# Dose ripple of a Gaussian-spot pixel grid

**Lecturer:** Our premises are an infinite square grid of pitch $p$, perfectly placed equal spots, and doses that add. "Dose" means the expected number of incident ions per area. Each spot is a round Gaussian with standard deviation $s$ along each axis. We start with a single row.

## Problem 1: one row of spots

Let $w(x)=\dfrac{1}{\sqrt{2\pi}\,s}\,e^{-x^2/(2s^2)}$ and define the dimensionless row profile

$$G(x)=p\sum_{n=-\infty}^{\infty}w(x-np).$$

Show that

$$G(x)=1+2\sum_{m=1}^{\infty}q^{m^2}\cos\frac{2\pi m x}{p},\qquad q=e^{-2\pi^2s^2/p^2}.$$

### Solution

**Student:** Why bring in cosines? I already have a sum of Gaussians.

**Lecturer:** That sum doesn't display its mean and its ripple separately. A Fourier series does. $G$ is smooth, even and has period $p$, so it equals its cosine series $c_0+2\sum_{m\ge1}c_m\cos(2\pi mx/p)$ with

$$c_m=\frac1p\int_{-p/2}^{p/2}G(x)\cos\frac{2\pi mx}{p}\,dx=\sum_n\int_{-p/2}^{p/2}w(x-np)\cos\frac{2\pi mx}{p}\,dx.$$

**Student:** Now you have infinitely many integrals.

**Lecturer:** They join into one. Shifting $x$ by $np$ leaves the cosine unchanged, and the shifted intervals tile the whole line:

$$c_m=\int_{-\infty}^{\infty}w(x)\cos\frac{2\pi mx}{p}\,dx.$$

Write $J(k)=\int_{-\infty}^{\infty} w\cos kx\,dx$. Because $w'=-xw/s^2$, differentiation followed by integration by parts gives

$$J'(k)=-\int_{-\infty}^{\infty} xw\sin kx\,dx=s^2\int_{-\infty}^{\infty} w'\sin kx\,dx=-s^2k\,J(k).$$

With $J(0)=1$ this yields $J(k)=e^{-k^2s^2/2}$. Setting $k=2\pi m/p$ gives $c_m=e^{-2\pi^2m^2s^2/p^2}=q^{m^2}$, and $c_0=1$.

## Problem 2: from the row to the grid

Each spot delivers $N$ ions. Find the dose $D(x,y)$ of the square grid and the amplitude of its fundamental ripple along one axis, relative to the mean dose on that line.

### Solution

**Student:** In two dimensions every point has neighbours on all sides. Surely the ripple along $x$ now depends on $y$.

**Lecturer:** Test that with the product form of a round Gaussian. A spot at $(ip,jp)$ contributes $N\,w(x-ip)\,w(y-jp)$, so the double sum factorises:

$$D(x,y)=N\sum_i w(x-ip)\sum_j w(y-jp)=\frac{N}{p^2}\,G(x)\,G(y).$$

Since $G$ has mean 1, the mean dose of the grid is $D_0=N/p^2$. On a line of fixed $y$ the mean is $D_0G(y)$. Dividing by it leaves $G(x)$, whatever $y$ is. The coefficient of the fundamental cosine is therefore

$$\boxed{a=2q=2\,e^{-2\pi^2s^2/p^2}}$$

along $x$, and by symmetry along $y$.

**Student:** And if I divide by $D_0$ instead?

**Lecturer:** Then the amplitude along $x$ is $a\,G(y)$, and your objection holds. The boxed result belongs to the line-mean convention.

## Problem 3: harmonics and extremes

Bound the sum of all harmonics with $m\ge2$ relative to the fundamental. Then locate the largest and smallest dose, and relate $a$ to the swing between peak and valley along an axis.

### Solution

**Student:** You kept one cosine out of infinitely many. What entitles you to that?

**Lecturer:** The square in the exponent. For $m\ge2$ we have $m^2-4=(m-2)(m+2)\ge4(m-2)$. As $0<q<1$, a geometric series bounds the rest:

$$\frac{2\sum_{m\ge2}q^{m^2}}{2q}\le\frac{q^3}{1-q^4}.$$

For $s/p$ growing, $q^3=e^{-6\pi^2s^2/p^2}$ makes this ratio exponentially small.

**Student:** The maximum is at a spot centre, because every cosine equals 1 there. But at $x=p/2$ the cosines alternate in sign, so the minimum might lie elsewhere.

**Lecturer:** The series alone doesn't settle it. Jacobi's triple product, valid for $0<q<1$, does:

$$G(x)=\prod_{n=1}^{\infty}(1-q^{2n})\left(1+2q^{2n-1}\cos\frac{2\pi x}{p}+q^{4n-2}\right).$$

Every factor is positive, and each bracket increases with $\cos(2\pi x/p)$. So $G$ is smallest where this cosine is $-1$, at $x=p/2$. In the grid, the dose peaks at $D_0G(0)^2$ on the spot centres and falls to $D_0G(p/2)^2$ at the centres of the square cells.

Half the swing of $G$ is

$$\frac{G(0)-G(p/2)}{2}=2\left(q+q^9+q^{25}+\dots\right),$$

because the even harmonics cancel in the difference. The first correction to $a=2q$ is thus smaller than $a$ by the factor $q^8$.

## Problem 4: a gallium ion beam

A gallium ion beam with $s=$ 5 nm is stepped by $p=$ 15 nm in both directions and delivers 600 ions per spot.

1. Find the ripple amplitude along an axis.
2. Find the mean, largest and smallest dose.
3. Find the pitch that lowers the amplitude to 0.01, and the ions per spot that keep the mean dose.

### Solution

**Student:** I can guess part 1. The pitch is 3 standard deviations. At a neighbour's centre a spot has dropped to 0.0111 of its peak. The spots hardly meet, so the ripple must be nearly complete.

**Lecturer:** You looked at the wrong place. The valley of a row lies midway, 1.5 standard deviations from two spots. Each supplies 0.325 of its peak there, and together they supply 0.649. Now use the formula:

$$q=e^{-2\pi^2s^2/p^2}$$

equals 0.112, so the amplitude is $a=2q=$ 0.223, or 22.3 % of the line mean. By Problem 3, all higher harmonics together are at most 0.00139 of the fundamental.

**Student:** Then the dose stays within 22.3 % of its mean everywhere.

**Lecturer:** Along one axis, relative to the line mean, that is the size of the fundamental. Across the grid the two factors multiply. The series gives $G(0)=$ 1.223 and $G(p/2)=$ 0.7772, hence:

| Place | Dose relative to $D_0$ | Dose in ions per nm² |
|---|---|---|
| Mean | 1 | 2.67 |
| Spot centre | 1.50 | 3.99 |
| Cell centre | 0.604 | 1.61 |

The peak dose is 2.48 times the valley dose.

**Student:** So I should raise the number of ions per spot until the valleys are filled.

**Lecturer:** That multiplies $D_0$ and leaves $G(x)G(y)$ as it is. The ratio of peak to valley doesn't change. The amplitude depends on $s/p$ alone, so at fixed $s$ you must change the pitch. Solving $a=2e^{-2\pi^2s^2/p^2}$ for $p$ gives

$$p=\pi s\sqrt{\frac{2}{\ln(2/a)}}.$$

For $a=$ 0.01 the pitch is 9.65 nm.

The ripple amplitude falls ever more steeply on the logarithmic scale as the pitch shrinks. The curve is the boxed $a$ against $p$, with $s$ held at 5 nm. The vertical lines mark the step from the given pitch of 15 nm down to 9.65 nm, where the curve meets the target of 0.01.

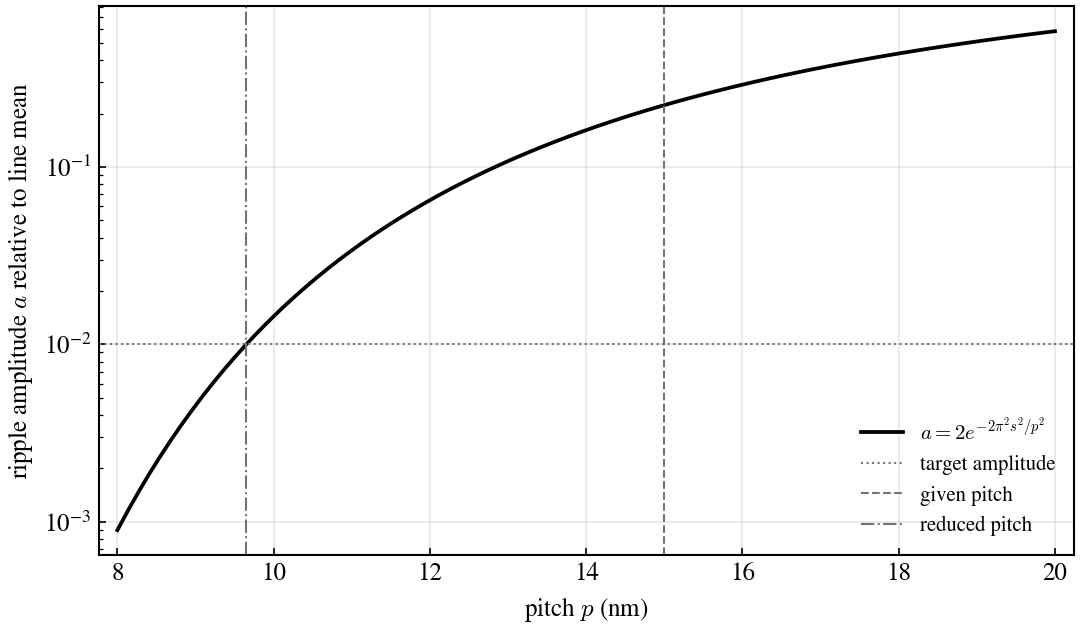

**Student:** That means 2.42 times as many spots per area. My writing time grows by the same factor.

**Lecturer:** Not the beam-on time, if you keep the mean dose. From $D_0=N/p^2$, the number of ions per spot must scale as $p^2$, which gives 248 ions per spot on average. The number of ions per area is unchanged, so at fixed beam current the beam-on time per area is unchanged too. What grows with the number of spots is the number of moves between them.